# Ion pairing in the mean spherical approximation: a two-site model

## The general statement

The restricted primitive model consists of hard spheres of diameter $d$ and charges $\pm ze$, at number densities $\rho_+=\rho_-=\rho/2$, in a continuum of permittivity $\varepsilon$. The Bjerrum length is $\ell_B=e^2/(4\pi\varepsilon k_BT)$, and the Debye parameter $\kappa_D^2=4\pi z^2\ell_B\rho$ counts all ions, free or bound. A fraction $\alpha$ of the ions is free, and the rest form neutral contact pairs. The associative, or binding, mean spherical approximation (MSA), with an exponential contact factor in the law of mass action, fixes $\alpha$ and a screening parameter $\Gamma$ by

$$4\Gamma^2(1+\Gamma d)^3=\kappa_D^2(\alpha+\Gamma d),\tag{1}$$

$$\frac{1-\alpha}{\alpha^2}=\rho_+K_0\,g_{HS}\exp\left[-\frac{z^2\ell_B}{d}\,\frac{\Gamma d\,(2+\Gamma d)}{(1+\Gamma d)^2}\right].\tag{2}$$

Here $g_{HS}$ is the hard-sphere pair distribution function at contact. The association constant $K_0$ refers to infinite dilution and contains the bare Coulomb attraction.

We obtain both equations from a model with one screening mode per ion. The reduced variables are

$$x=\Gamma d,\qquad b=\frac{1}{T^*}=\frac{z^2\ell_B}{d},\qquad n=\rho d^3,\qquad \eta=\frac{\pi n}{6},$$

so that $\kappa_D^2d^2=4\pi bn=24b\eta$. Energies are in units of $k_BT$ and charges in units of $ze$.

## Two sites and two shells

Three premises define the screening.

1. Each ion carries a concentric, uniformly charged shell of radius $R=d/2+1/(2\Gamma)$, whose charge $q$ adjusts to minimise the energy.
2. An ion couples to shells as if its own charge $s=\pm1$ were spread over its shell. This coupling, and that between shells, acts within one free ion or one pair.
3. Screening costs a free energy $C\Gamma^3$ per volume, with $C$ a pure number.

A unit shell produces a potential proportional to $1/\max(t,R)$ at distance $t$ from its centre. The points of a second shell, centred a distance $r\le 2R$ away, are distributed with weight $t\,dt/(2rR)$. The two shells therefore interact with energy $z^2\ell_BU(r)$, where

$$U(r)=\frac{1}{2rR}\int_{|R-r|}^{R+r}\frac{t\,dt}{\max(t,R)}=\frac1R-\frac{r}{4R^2}.$$

Put $B=d/(2R)=x/(1+x)$, which lies between 0 and 1. For a contact pair, $U(0)$ and $U(d)$ give the screening energy

$$E=\mathbf s^{T}M\mathbf q+\tfrac12\,\mathbf q^{T}M\mathbf q,\qquad M=b\begin{pmatrix}2B&2B-B^2\\2B-B^2&2B\end{pmatrix}.$$

The monopole mode $(1,1)$ has eigenvalue $bB(4-B)$ and the dipole mode $(1,-1)$ has eigenvalue $bB^2$. Both are positive, so $E$ has its minimum $-\tfrac12\mathbf s^TM\mathbf s$ at $\mathbf q=-\mathbf s$. A free ion involves a single diagonal element, and a neutral pair excites the dipole mode. Their energies are

$$E_1=-\frac{bx}{1+x},\qquad E_2=-\frac{bx^2}{(1+x)^2}.$$

Binding two ions thus costs the screening energy

$$W=E_2-2E_1=\frac{bx(2+x)}{(1+x)^2}.\tag{3}$$

We fix $C$ by requiring the Debye–Hückel limiting law. For free point ions the electrostatic free energy per volume is $-\kappa_D^2\Gamma/(4\pi)+C\Gamma^3$, with minimum $-\kappa_D^3/(6\pi\sqrt{12\pi C})$. This equals the limiting law $-\kappa_D^3/(12\pi)$ when $C=1/(3\pi)$.

## One free energy for both equations

As further premises, free ions and pairs mix ideally, each bond has the statistical weight $K_0g_{HS}$, and the cores follow the Carnahan–Starling expressions for the excess free energy per sphere and the contact value,

$$a_{HS}=\frac{\eta(4-3\eta)}{(1-\eta)^2},\qquad g_{HS}=\frac{1-\eta/2}{(1-\eta)^3}.$$

Apart from a term linear in $n$ and independent of $\alpha$ and $x$, the free energy in a volume $d^3$ is

$$\begin{aligned}\phi={}&n\alpha\left[\ln\frac{n\alpha}{2}-1\right]+\frac{n(1-\alpha)}{2}\left[\ln\frac{n(1-\alpha)d^3}{2K_0g_{HS}}-1\right]+na_{HS}\\&+n\alpha E_1+\frac{n(1-\alpha)}{2}E_2+\frac{x^3}{3\pi}.\end{aligned}\tag{4}$$

Its derivatives are

$$\frac{\partial\phi}{\partial x}=\frac{x^2}{\pi}-bn\,\frac{\alpha(1+x)+(1-\alpha)x}{(1+x)^3},$$

$$\frac{\partial\phi}{\partial\alpha}=\frac n2\left[\ln\frac{\rho_+K_0g_{HS}\,\alpha^2}{1-\alpha}-W\right].$$

Setting the first to zero gives (1), and setting the second to zero gives (2). Under the stated premises the model therefore reproduces the general equations at every $\alpha$. The factor $\alpha+\Gamma d$ is the sum of a free-ion part $\alpha(1+x)$ and a dipole part $(1-\alpha)x$, and the exponent in (2) is $-W$.

At $\alpha=1$, equation (1) has the solution $x_1=\tfrac12\left(\sqrt{1+2\kappa_Dd}-1\right)$ of the MSA without pairing.

## The fully paired fluid

Let $K_0\to\infty$ at fixed $n$ and $b$, so that $\alpha\to0$. Equation (1) then has the root $x=0$, but $\phi$ decreases as $x$ moves away from it. The minimum is the positive root $x_0$ of

$$x(1+x)^3=\tfrac14\kappa_D^2d^2=6b\eta.\tag{5}$$

At low density $x_0\simeq\kappa_D^2d^2/4$, whereas $x_1\simeq\kappa_Dd/2$. Pairs thus give a screening parameter linear in the density, and free ions one proportional to its square root.

Since $\phi$ is stationary in $x$, the reduced pressure $p=Pd^3/(k_BT)$ equals $n\,\partial\phi/\partial n-\phi$ at fixed $x$. Terms linear in $n$, including the one with $\ln K_0$, drop out:

$$p=nZ_0(\eta)-\frac{x^3}{3\pi},$$

$$Z_0=\frac{1+\eta+\eta^2-\eta^3}{(1-\eta)^3}-\frac12-\frac{\eta}{2}\left(\frac{3}{1-\eta}-\frac{1}{2-\eta}\right).$$

Define $S=d(\eta Z_0)/d\eta$. Equation (5) gives $dx/dn=\pi b/[(1+x)^2(1+4x)]$ at fixed temperature. Eliminating $b$ from the spinodal condition $dp/dn=0$ leaves

$$6\eta S=\frac{x^3(1+x)}{1+4x},\qquad T^*=\frac{6\eta}{x(1+x)^3}.\tag{6}$$

The critical point is the maximum of $T^*$ along this curve. There $d\ln\eta=d\ln[x(1+x)^3]$, and logarithmic differentiation of the first relation in (6) gives

$$m(\eta)\equiv\frac{d\ln(\eta S)}{d\ln\eta}=\frac{3(1+2x)^2}{(1+4x)^2},$$

which is solved by

$$x=\frac{1-y}{4y-2},\qquad y=\sqrt{m/3}.\tag{7}$$

This point is unique. The series $Z_0=\tfrac12+\sum_{j\ge1}\left(j^2+3j-\tfrac32+2^{-j-1}\right)\eta^j$ has positive coefficients. Hence $m$, the mean exponent of the terms of $\eta S$, rises from 1 without bound as $\eta\to1$. Along the spinodal $x$ rises with $\eta$, so $3(1+2x)^2/(1+4x)^2$ falls from 3, and the two cross once.

If the core terms are dropped from (4), by setting $a_{HS}=0$ and $g_{HS}=1$, then $S=1/2$ and $m=1$. The critical point follows in closed form:

$$x_c=\frac{1+\sqrt3}{2},\qquad T_c^*=\frac{4\sqrt3-6}{9},\qquad n_c=\frac{2+\sqrt3}{2\pi}.$$

With the core terms kept, inserting (7) into (6) leaves one equation in $\eta$, whose root is $\eta_c$ = 0.0248.

| Model at $\alpha=0$ | $x_c$ | $T_c^*$ | $n_c$ | $\kappa_Dd$ |
|---|---|---|---|---|
| Without core terms | 1.37 | 0.103 | 0.594 | 8.51 |
| With core terms | 0.590 | 0.0627 | 0.0474 | 3.08 |

The model has a liquid–vapour critical point with no free ions present. The core terms lower its temperature and reduce its density more than tenfold.

The spinodals (6) of the fully paired fluid with and without the core terms nearly coincide at low density, but separate as $n$ grows. With the core terms the curve peaks at $T_c^*$ = 0.0627 and then falls towards zero, whereas without them it rises to a broad maximum at $T_c^*$ = 0.103. Below each curve $dp/dn<0$, and the homogeneous fluid is unstable.

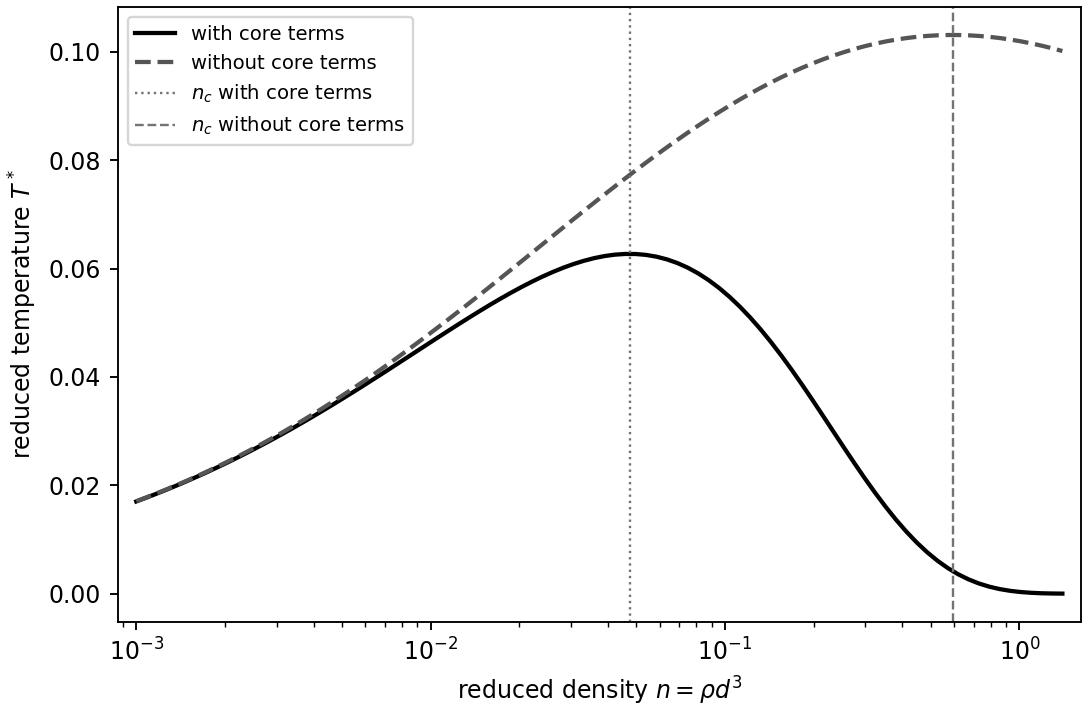

## Comparison at finite association constant

Hold $n$ and $b$ at the critical values with core terms, where $b$ = 15.9 and $x_0=x_c$, and consider the homogeneous fluid at finite $K_0$. Equations (1) and (2) are solved parametrically by

$$\alpha=\frac{x^2(1+x)^3}{6b\eta}-x,\qquad K_0=\frac{(1-\alpha)\,e^{W}}{\alpha^2\rho_+g_{HS}},\qquad x_0<x<x_1.\tag{8}$$

From (8),

$$\frac{d\ln K_0}{d\alpha}=-\frac{1}{1-\alpha}-\frac2\alpha+\frac{2b}{(1+x)^3}\frac{dx}{d\alpha}.$$

The first two terms sum to at most $-(1+\sqrt2)^2$. Because $\alpha(x)$ is increasing and convex, the last term is largest at $\alpha=0$, where it equals $2b/[(1+x_0)^2(1+4x_0)]$ = 3.75. The derivative is therefore negative, and each $K_0$ gives one solution.

To leading order in small $\alpha$, equation (8) gives

$$\alpha\simeq\left[\rho_+K_0g_{HS}\,e^{-W(x_0)}\right]^{-1/2},\qquad x-x_0\simeq\frac{1+x_0}{1+4x_0}\,\alpha.\tag{9}$$

Write $K_0=v\,e^{b}$, which separates the bare contact energy from a bond volume $v$. The three finite, nonzero values of $v$ below are assumed parameters of the model.

| $v/d^3$ | $\alpha$ from (8) | $\alpha$ from (9) | $\Gamma d$ | $W$ |
|---|---|---|---|---|
| 0 | 1 | – | 0.838 | 11.2 |
| 1 | 0.331 | 0.269 | 0.705 | 10.5 |
| 100 | 0.0279 | 0.0269 | 0.603 | 9.74 |
| 10000 | 0.00270 | 0.00269 | 0.592 | 9.65 |
| $\infty$ | 0 | 0 | 0.590 | 9.64 |

For $v=d^3$ about a third of the ions remain free, with the screening cost $W$ cancelling more than half of the contact energy $b$. The fully paired state is approached as $\alpha\propto K_0^{-1/2}$. In that limit the dipole mode sustains a screening parameter that is 0.704 times its value in the unpaired fluid at the same density and temperature.